# Reading a zincate step backwards

An aluminium bond pad in zincate solution loses aluminium and gains zinc. We derive the ratio of the two thicknesses, then use it to infer from data on five pads how the electrons were shared and how dense the zinc film is.

## 1. The thickness ratio

Let the substrate M release $m$ electrons per dissolved atom, and let the metal N take up $n$ per deposited atom. For aluminium in zincate we take

$$\mathrm{Al+4\,OH^-\to Al(OH)_4^-+3\,e^-},\qquad \mathrm{Zn(OH)_4^{2-}+2\,e^-\to Zn+4\,OH^-},$$

so $m=3$ and $n=2$. The pad is electrically isolated and stores no charge, and both reactions are spread uniformly over the same area $A$. An amount $\nu$ of a metal with molar volume $V$ has the equivalent dense thickness $h=\nu V/A$.

> **Predict.** With no side reaction and equal molar volumes, would the zinc be thicker or thinner than the aluminium it replaces?

Thicker, because two aluminium atoms supply the electrons for three zinc atoms. In general a charge $Q$ dissolves $Q/(mF)$ moles of M and deposits $Q/(nF)$ moles of N, where $F$ is the Faraday constant. Hence

$$h_M=\frac{QV_M}{mFA},\qquad h_N=\frac{QV_N}{nFA},\qquad \frac{h_N}{h_M}=\frac{mV_N}{nV_M}\equiv R_0. \tag{1}$$

We assume molar volumes of 10 cm³/mol for the substrate and 9.2 cm³/mol for the deposit, which give $R_0$ = 1.38. The results below belong to the model with these volumes.

## 2. The data

Five pads are immersed for different times. Part of each is masked and preserves the original surface as a reference level. Three quantities are read:

- the step $s$, the height of the top of the zinc above the reference;
- the zinc mass per area, $w$;
- the recess $d$, the depth of the aluminium below the reference after the zinc has been stripped without further attack.

The readings are made for this exercise and rounded as data are. Their errors, rounding included, are independent and have zero mean, with standard deviations $\sigma_d$ = 1 nm, $\sigma_s$ = 1 nm and $\sigma_w$ = 5 mg/m².

| Pad | $d$ (nm) | $s$ (nm) | $w$ (mg/m²) | $h_N$ (nm), derived |
|---|---|---|---|---|
| 1 | 22 | 1 | 117 | 16.5 |
| 2 | 33 | 4 | 223 | 31.4 |
| 3 | 49 | 12 | 330 | 46.4 |
| 4 | 63 | 16 | 452 | 63.6 |
| 5 | 80 | 23 | 574 | 80.8 |

The last column is $h_N=wV_N/\mu_N$, where the molar mass $\mu_N$ follows from the zinc atomic mass of 65.38 amu. Its standard deviation is $\sigma_h=\sigma_wV_N/\mu_N$ = 0.70 nm.

## 3. A model with three unknowns

We take three parameters to be constant in time and common to all pads:

- A depth $d_0$ is etched before zinc starts to deposit, so the aluminium consumed during deposition is $h_M=d-d_0$.
- During deposition a fraction $\eta$ of the electrons reduces zincate. The rest makes hydrogen by $\mathrm{2\,H_2O+2\,e^-\to H_2+2\,OH^-}$.
- Zinc fills a fraction $\phi$ of the film's volume, and the rest is pores.

> **Predict.** Where do $\eta$ and $\phi$ enter equation (1), and how is the film's geometric thickness related to the readings?

The charge that reaches zinc is $\eta Q$, so $h_N/h_M=\eta R_0$. The film extends from the floor of the recess to the top of the step, so its thickness is $s+d$. Therefore

$$h_N=\eta R_0\,(d-d_0),\qquad s+d=\frac{h_N}{\phi}. \tag{2}$$

Both $h_N$ and $s$ are linear in $d$, with the respective slopes

$$a=\eta R_0,\qquad b=\frac{\eta R_0}{\phi}-1. \tag{3}$$

## 4. The inversion

Write $h_i$ for $h_N$ on pad $i$, and let a bar denote the mean over the $K=5$ pads. The least-squares slopes are

$$a=\sum_i c_ih_i,\qquad b=\sum_i c_is_i,\qquad c_i=\frac{d_i-\bar d}{S},\qquad S=\sum_i(d_i-\bar d)^2 .$$

The weights satisfy $\sum c_i=0$, $\sum c_id_i=1$ and $\sum c_i^2=1/S$. The table gives $\bar d$ = 49.4 nm, $\bar h$ = 47.7 nm and $S$ = 2141 nm². The height readings give $1+b$ = 1.385, to be compared with $R_0$ = 1.380.

> **Predict.** The film thickens at the rate that equation (1) gives. Does this prove that it is dense and that no hydrogen forms?

It does not. By equation (3), the heights fix the quotient $\eta/\phi$, and any pair with $\eta=\phi$ gives $1+b=R_0$. Pores can make up the thickness that the side reaction takes away.

The masses separate the two effects. They give $a$ = 1.099. Solving equations (2) and (3), with the fitted line passing through $(\bar d,\bar h)$, yields

$$\eta=\frac{a}{R_0},\qquad \phi=\frac{a}{1+b},\qquad d_0=\bar d-\frac{\bar h}{a}. \tag{4}$$

The values are $\eta$ = 0.796, $\phi$ = 0.793 and $d_0$ = 6.0 nm.

A gap that widens with the recess $d$ separates the film's geometric thickness $s+d$ from its equivalent dense thickness $h_N$. The heights lie close to the line of slope $R_0$ = 1.380 expected for a dense film grown without hydrogen, while the masses follow the fitted line of slope $\eta R_0$ = 1.099; both lines start at $d_0$ = 6.0 nm. In the model, the gap between the two sets of points is the pore volume per area.

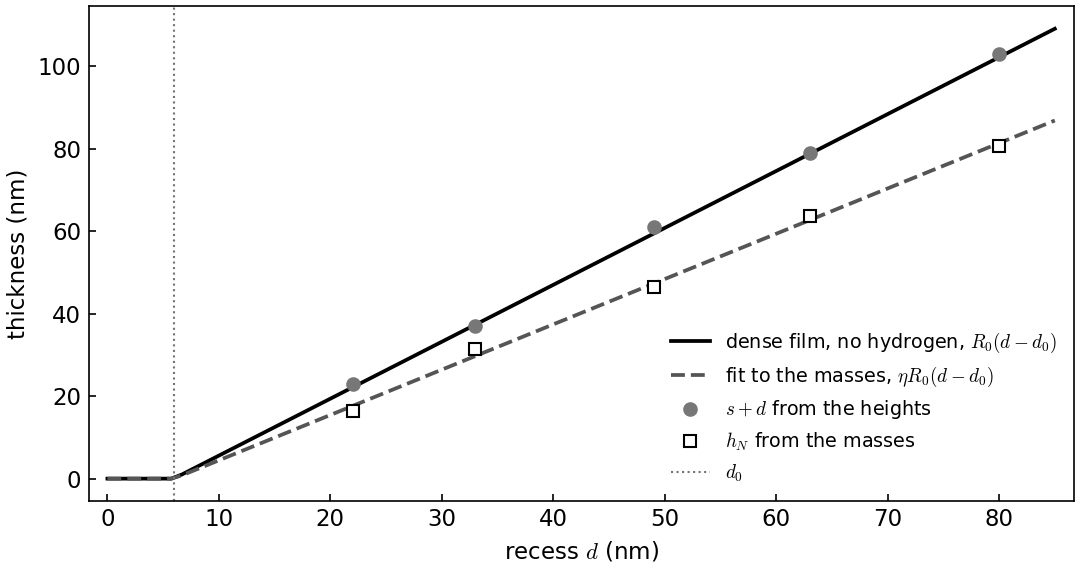

## 5. How reading errors carry through

We work to first order in the errors $\delta d_i$, $\delta s_i$ and $\delta h_i$, hold the molar volumes fixed, and evaluate the coefficients at the fitted values.

> **Predict.** The recess is the abscissa of both fits. How does an error in it move a slope?

A point displaced by $\delta d_i$ and $\delta h_i$ lies above the true line by $e_i=\delta h_i-a\,\delta d_i$. The slope formula is linear in the ordinates and returns the true slope for points on the line, so its error is $\sum c_ie_i$. The change in the weights multiplies $e_i$ and is of second order. The same argument holds for $b$:

$$\delta a=\sum_i c_i(\delta h_i-a\,\delta d_i),\qquad \delta b=\sum_i c_i(\delta s_i-b\,\delta d_i). \tag{5}$$

Variances of independent errors add. With $\sigma_e^2=\sigma_h^2+a^2\sigma_d^2$,

$$\sigma_a^2=\frac{\sigma_e^2}{S},\qquad \sigma_b^2=\frac{\sigma_s^2+b^2\sigma_d^2}{S}.$$

Thus $\sigma_a$ = 0.028 and $\sigma_b$ = 0.023, and $1+b$ agrees with $R_0$ within one standard deviation.

> **Predict.** May the relative errors of $a$ and $1+b$ be added in quadrature to give that of $\phi$?

No, because both contain the same $\delta d_i$. Insert equation (5) into $\delta\eta/\eta=\delta a/a$ and $\delta\phi/\phi=\delta a/a-\delta b/(1+b)$, and collect terms before squaring:

$$\frac{\delta\eta}{\eta}=\sum_i c_i\left(\frac{\delta h_i}{a}-\delta d_i\right),\qquad \frac{\delta\phi}{\phi}=\sum_i c_i\left(\frac{\delta h_i}{a}-\frac{\delta d_i+\delta s_i}{1+b}\right).$$

The relative variances and the covariance $C$ of the two relative errors follow:

$$\frac{\sigma_\eta^2}{\eta^2}=\frac1S\left(\frac{\sigma_h^2}{a^2}+\sigma_d^2\right),\qquad \frac{\sigma_\phi^2}{\phi^2}=\frac1S\left(\frac{\sigma_h^2}{a^2}+\frac{\sigma_d^2+\sigma_s^2}{(1+b)^2}\right),$$

$$C=\frac1S\left(\frac{\sigma_h^2}{a^2}+\frac{\sigma_d^2}{1+b}\right).$$

The relative error of $\phi$ is 2.6%; treating the slopes as independent would overstate it as 3.1%. The correlation coefficient $C\eta\phi/(\sigma_\eta\sigma_\phi)$ is 0.79. The mass errors cancel in $\eta/\phi=(1+b)/R_0$, whose relative error of 1.7% is smaller than that of either parameter.

For the initial etch, equation (4) gives

$$\delta d_0=\frac1a\sum_i\left(\frac{\bar h\,c_i}{a}-\frac1K\right)e_i,\qquad \sigma_{d_0}^2=\frac{\sigma_e^2}{a^2}\left(\frac1K+\frac{\bar h^2}{a^2S}\right),$$

where the cross term vanishes because $\sum c_i=0$. The inferred parameters, each with one standard deviation, are:

| Parameter | Value |
|---|---|
| Electron share $\eta$ | 0.796 ± 0.020 |
| Solid fraction $\phi$ | 0.793 ± 0.021 |
| Initial etch $d_0$ | (6.0 ± 1.2) nm |

The share $\eta$ lies 10 standard deviations below 1, and $\phi$ lies 10 below 1.

## 6. Errors that more pads do not remove

> **Predict.** Which parameter suffers from a wrong molar volume, and which from a wrong mass calibration?

Since $a\propto V_N$ and $R_0\propto V_N/V_M$, the inferred $\eta$ is proportional to $V_M$ and independent of $V_N$. The inferred $\phi$ is proportional to $V_N$ and independent of $V_M$.

If all masses are read too large by a factor $k_w$ and all heights and depths by a factor $k_l$, then $b$ is unchanged and $a$ is multiplied by $k_w/k_l$. Both $\eta$ and $\phi$ acquire that factor, and the lines stay straight. A dense film grown without hydrogen would therefore reproduce the measured slopes within their errors if the mass readings were 0.80 times the true masses.

The hydrogen distinguishes these two explanations. Each molecule takes two electrons, so a further recess $\Delta d$ releases the amount per area

$$\frac{\Delta\nu_{\mathrm{H_2}}}{A}=\frac{m(1-\eta)\,\Delta d}{2V_M}.$$

With the inferred $\eta$, pad 5 releases 0.0018 mol/m² more hydrogen than pad 1. With $\eta=1$ and a faulty mass calibration, the difference is zero.